# Two-sheet formula for a four-point probe on coupled conducting layers

A metal film lies on a doped silicon layer, and a thin interfacial barrier separates the two. A four-point probe touches the metal. Near a current contact the current flows in the metal; farther away part of it has crossed the barrier and flows in the silicon. The measured resistance therefore depends on the probe spacing, and this dependence carries the resistance-area product of the barrier. The derivation below gives the reading in closed form:

$$
\frac{V}{I}=\frac{R_tR_b}{\pi(R_t+R_b)}\left[\ln 2+\frac{R_t}{R_b}\left(K_0\!\left(\frac{s}{L}\right)-K_0\!\left(\frac{2s}{L}\right)\right)\right],
\qquad L=\sqrt{\frac{RA}{R_t+R_b}} .
$$

Here $R_t$ and $R_b$ are the sheet resistances of the top and bottom layers, $RA$ is the resistance-area product of the barrier (a single symbol, in Ω cm²), $s$ is the spacing of neighbouring probes, and $K_0$ is the modified Bessel function of the second kind and order zero.

## Premises and conventions

1. Both layers are uniform, isotropic and laterally infinite. The potential is constant across the thickness of each layer, so that two functions of the in-plane position, $V_t$ and $V_b$, describe the stack.
2. The barrier is ohmic. The current density from top to bottom is $j=(V_t-V_b)/RA$.
3. The bottom layer rests on an insulator. Current enters and leaves the stack through the probes on the top layer alone.
4. The current is steady, and the contacts are points.
5. The probes stand on a straight line at $0$, $s$, $2s$ and $3s$. Current $I$ enters at the first and leaves at the fourth. The voltage $V$ is the potential of the second minus that of the third, and these two probes draw no current.
6. With both current contacts in place, the voltage across the barrier and the in-plane currents tend to zero far from the probes.

## Step 1: current balance in each sheet

The sheet current densities, in amperes per unit width, follow from Ohm's law:

$$
\mathbf J_t=-\frac{\nabla V_t}{R_t},\qquad \mathbf J_b=-\frac{\nabla V_b}{R_b}.
$$

In the steady state no charge accumulates. Away from the contacts, what the top sheet loses per unit area is the barrier current $j$, and the bottom sheet gains the same amount:

$$
\nabla\!\cdot\mathbf J_t=-j,\qquad \nabla\!\cdot\mathbf J_b=+j .
$$

Inserting Ohm's law for the sheets and for the barrier gives two coupled equations:

$$
\nabla^2V_t=\frac{R_t}{RA}(V_t-V_b),\qquad
\nabla^2V_b=-\frac{R_b}{RA}(V_t-V_b).
$$

## Step 2: two combinations that decouple

Define the barrier voltage $D$ and a weighted sum $\Sigma$:

$$
D=V_t-V_b,\qquad \Sigma=\frac{V_t}{R_t}+\frac{V_b}{R_b}.
$$

Subtracting the second equation of Step 1 from the first gives

$$
\nabla^2D=\frac{R_t+R_b}{RA}\,D=\frac{D}{L^2},\qquad L=\sqrt{\frac{RA}{R_t+R_b}} .
$$

Dividing the first equation by $R_t$, the second by $R_b$, and adding them removes the barrier current:

$$
\nabla^2\Sigma=0 .
$$

The two quantities have direct meanings. $D$ drives the exchange between the sheets, and it varies on the transfer length $L$. The vector $-\nabla\Sigma$ is the total in-plane current density $\mathbf J_t+\mathbf J_b$, which the exchange leaves unchanged.

## Step 3: one current contact

Take first a single contact that feeds $I$ into the top sheet at $r=0$, with the current spreading equally in all directions. All quantities then depend on the distance $r$ alone.

**The sum.** The total current through every circle around the contact is $I$:

$$
-2\pi r\,\frac{d\Sigma}{dr}=I
\quad\Rightarrow\quad
\Sigma=-\frac{I}{2\pi}\ln\frac{r}{r_0}.
$$

The length $r_0$ fixes the zero of potential. It is the same for all contacts and will cancel.

**The difference.** With $x=r/L$, the equation for $D$ becomes

$$
\frac{d^2D}{dx^2}+\frac1x\frac{dD}{dx}-D=0 .
$$

This is the modified Bessel equation of order zero. Its independent solutions are $I_0(x)$, which grows without bound, and $K_0(x)$, which decays. The solution whose barrier voltage vanishes at large distance is therefore $D=A\,K_0(r/L)$.

**The coefficient.** Consider a small disc around the contact. The current that crosses the barrier inside it is the integral of $2\pi r'D(r')/RA$ from $0$ to $r$. Since $K_0$ diverges only logarithmically at the origin, this integral tends to zero with $r$. Thus all of $I$ leaves a vanishingly small disc through the top sheet, and none through the bottom sheet:

$$
-\frac{2\pi r}{R_t}\frac{dV_t}{dr}\to I,\qquad
-\frac{2\pi r}{R_b}\frac{dV_b}{dr}\to 0
\qquad (r\to0).
$$

Multiplying by the sheet resistances and subtracting gives $-2\pi r\,dD/dr\to IR_t$. From $K_0'(x)=-K_1(x)$ and $xK_1(x)\to1$ as $x\to0$, the left side tends to $2\pi A$. Hence

$$
D=\frac{IR_t}{2\pi}K_0\!\left(\frac rL\right).
$$

## Step 4: potential of the top sheet

Substitute $V_b=V_t-D$ into the definition of $\Sigma$:

$$
\Sigma=V_t\left(\frac1{R_t}+\frac1{R_b}\right)-\frac{D}{R_b}.
$$

Let $R_p=R_tR_b/(R_t+R_b)$ be the sheet resistance of the two layers in parallel. Solving for $V_t$ gives

$$
V_t=R_p\left(\Sigma+\frac{D}{R_b}\right),
$$

and with the results of Step 3

$$
V_t(r)=\frac{IR_p}{2\pi}\left[-\ln\frac r{r_0}+\frac{R_t}{R_b}K_0\!\left(\frac rL\right)\right]\equiv\varphi(r).
$$

In the same way, $V_b=R_p(\Sigma-D/R_t)$, so that

$$
V_b(r)=\frac{IR_p}{2\pi}\left[-\ln\frac r{r_0}-K_0\!\left(\frac rL\right)\right].
$$

The current carried by the bottom sheet through a circle of radius $r$ follows by differentiation:

$$
I_b(r)=-\frac{2\pi r}{R_b}\frac{dV_b}{dr}
=\frac{R_t}{R_t+R_b}\,I\left[1-\frac rL K_1\!\left(\frac rL\right)\right].
$$

It starts from zero at the contact and approaches the fraction $R_t/(R_t+R_b)$, which is the current division of two parallel sheets. The length over which this transfer takes place is set by $L$.

## Step 5: the four-point reading

The equations are linear, so the potentials of the source $+I$ and the sink $-I$ add. The second probe is at distance $s$ from the source and $2s$ from the sink; for the third probe the distances are exchanged:

$$
V_2=\varphi(s)-\varphi(2s),\qquad V_3=\varphi(2s)-\varphi(s).
$$

The measured voltage is

$$
V=V_2-V_3=2\left[\varphi(s)-\varphi(2s)\right].
$$

In this difference $r_0$ cancels, and the logarithms combine to $\ln(2s)-\ln s=\ln2$. The result is

$$
\boxed{\;\frac VI=\frac{R_p}{\pi}\left[\ln2+\frac{R_t}{R_b}\left(K_0\!\left(\frac sL\right)-K_0\!\left(\frac{2s}L\right)\right)\right]\;}
$$

Writing out $R_p$ gives the formula stated at the beginning.

**Uniqueness.** Suppose that two solutions satisfied the premises with the same contacts. Their difference has no source.

- The difference $\delta D$ obeys $\nabla^2\delta D=\delta D/L^2$ and vanishes far away. At a positive maximum the Laplacian cannot be positive, while the right side would be. A negative minimum is excluded in the same way. Hence $\delta D=0$.
- Each component of $\nabla\delta\Sigma$ is harmonic and vanishes far away. By the maximum principle it is zero, so $\delta\Sigma$ is constant.

A constant $\delta\Sigma$ with $\delta D=0$ shifts both layers by one common potential. The difference $V_2-V_3$ is unaffected, and the boxed reading is the one that the premises determine.

## Step 6: what small and large spacings measure

Write $x=s/L$ and $f(x)=K_0(x)-K_0(2x)$.

**Small spacing.** As $x\to0$, $K_0(x)=-\ln(x/2)-\gamma+o(1)$, where $\gamma$ is Euler's constant. The constants cancel and $f\to\ln2$. Since $R_p(1+R_t/R_b)=R_t$,

$$
\frac VI\to\frac{\ln2}{\pi}R_t\qquad(s/L\to0).
$$

The reading is that of the top sheet alone.

**Large spacing.** Both Bessel functions vanish as $x\to\infty$, which leaves

$$
\frac VI\to\frac{\ln2}{\pi}R_p\qquad(s/L\to\infty).
$$

The reading is that of the two sheets in parallel.

**Between the limits.** Differentiation gives

$$
x f'(x)=-\left[xK_1(x)-2xK_1(2x)\right].
$$

The function $yK_1(y)$ has derivative $-yK_0(y)<0$, so it decreases. The bracket is therefore positive, and $f$ falls steadily from $\ln2$ to zero. Two consequences follow. The apparent sheet resistance

$$
R_{\rm app}=\frac{\pi}{\ln2}\,\frac VI
$$

lies between $R_p$ and $R_t$ at every finite spacing. Moreover, when $R_t$, $R_b$ and $s$ are known, a reading between the two limits belongs to one value of $L$, and thus to one value $RA=(R_t+R_b)L^2$.

## Step 7: the spacing most sensitive to the barrier

Hold $R_t$, $R_b$ and $s$ fixed. Because $x$ is proportional to $(RA)^{-1/2}$, a change of $\ln RA$ by a small amount changes $\ln x$ by minus half that amount. The sensitivity is

$$
S\equiv\frac{\partial(V/I)}{\partial\ln RA}
=\frac{R_t^2}{2\pi(R_t+R_b)}\,g(x),\qquad
g(x)=xK_1(x)-2xK_1(2x).
$$

To find the spacing at which $S$ is largest for given layers, set the derivative of $g$ to zero:

$$
g'(x)=x\left[4K_0(2x)-K_0(x)\right]=0
\quad\Rightarrow\quad \frac{K_0(x)}{K_0(2x)}=4 .
$$

This condition has a single root, as the ratio $q(x)=K_0(x)/K_0(2x)$ shows:

- With $h(y)=yK_1(y)/K_0(y)$, the logarithmic derivative is $q'/q=[h(2x)-h(x)]/x$.
- Differentiation gives $h'(y)=y\left[K_1^2(y)/K_0^2(y)-1\right]$.
- The representation $K_\nu(y)=\int_0^\infty e^{-y\cosh t}\cosh(\nu t)\,dt$ shows that $K_1>K_0$. Hence $h$ and $q$ increase.
- At small $x$ the ratio tends to 1. The same representation gives $K_0(2x)\le e^{-x}K_0(x)$, so $q\ge e^x$ grows without bound.

The ratio therefore passes through 4 once. Below the root $g$ rises, and above it $g$ falls, so the root is the maximum. It lies at $s/L=$ 1.08. This number does not depend on the sheet resistances, which enter through $L$ and the prefactor.

For a small relative error of the reading, with the other quantities fixed, the first-order relative error of the extracted product is

$$
\frac{\delta(RA)}{RA}=\frac{V/I}{S}\,\frac{\delta(V/I)}{V/I}.
$$

The factor $(V/I)/S$ states how strongly the extraction magnifies a reading error.

## Numerical illustration: metal film on doped silicon

Consider a model stack on an insulating oxide. All its parameters are assumed:

- a metal film of resistivity 4 × 10⁻⁵ Ω cm and thickness 10 nm;
- a doped silicon layer of resistivity 6 × 10⁻⁴ Ω cm and thickness 100 nm;
- an ohmic interfacial barrier with $RA=$ 10⁻⁶ Ω cm².

Dividing each resistivity by the thickness gives $R_t=$ 40 Ω and $R_b=$ 60 Ω per square. The parallel value is $R_p=$ 24 Ω per square, and the transfer length is $L=$ 1000 nm.

The premise of a constant potential across each thickness can be compared with these parameters. A uniform vertical current density through the full thickness of both films would produce a voltage in them equal to 0.604 percent of the voltage across the barrier.

The boxed formula then gives the following readings for four chosen probe spacings:

| $s$ (nm) | $s/L$ | $V/I$ (Ω) | $R_{\rm app}$ (Ω per square) |
|---:|---:|---:|---:|
| 500 | 0.500 | 7.86 | 35.6 |
| 1000 | 1 | 6.86 | 31.1 |
| 2000 | 2 | 5.82 | 26.4 |
| 8000 | 8 | 5.30 | 24.0 |

The apparent sheet resistance falls as the spacing grows. At the widest spacing it agrees with $R_p$ to within one percent, so that reading characterises the parallel combination and carries little information on the barrier.

Step 6 is illustrated by plotting $R_{\rm app}$ against the probe spacing for the barrier of the model stack and for barriers with ten and a hundred times its $RA$, with $R_t=$ 40 Ω and $R_b=$ 60 Ω per square held fixed. Each curve falls from near $R_t$ towards $R_p$. A larger $RA$ shifts the fall to wider spacings and leaves its shape on the logarithmic axis unchanged, because the spacing enters only through $s/L$.

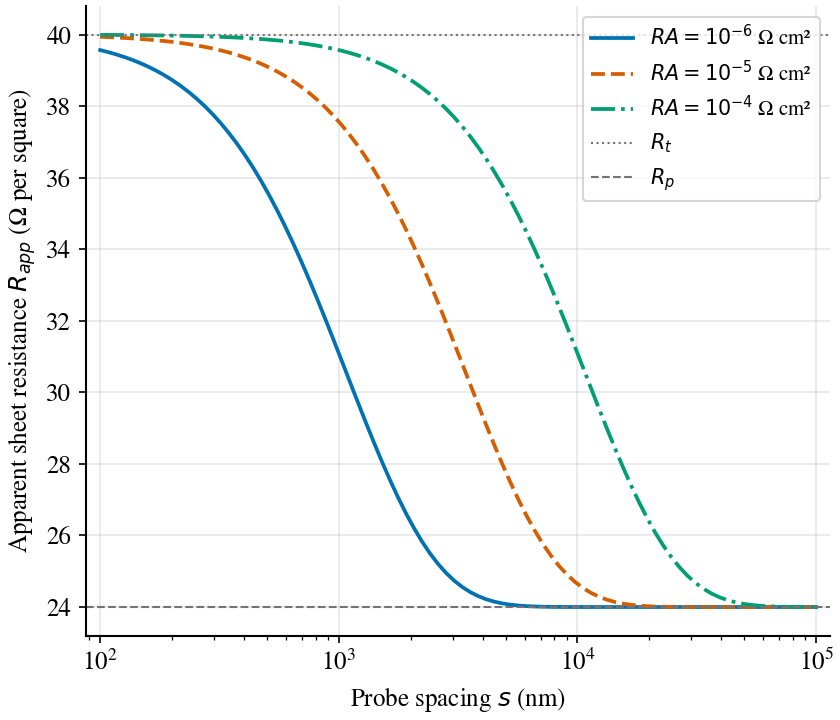

At $s=$ 1000 nm the sensitivity is $S=$ 0.820 Ω per unit change of $\ln RA$, and the error factor is $(V/I)/S=$ 8.36. In this model stack, a reading error of one percent at that spacing thus becomes, to first order, an error of 8.36 percent in the extracted resistance-area product.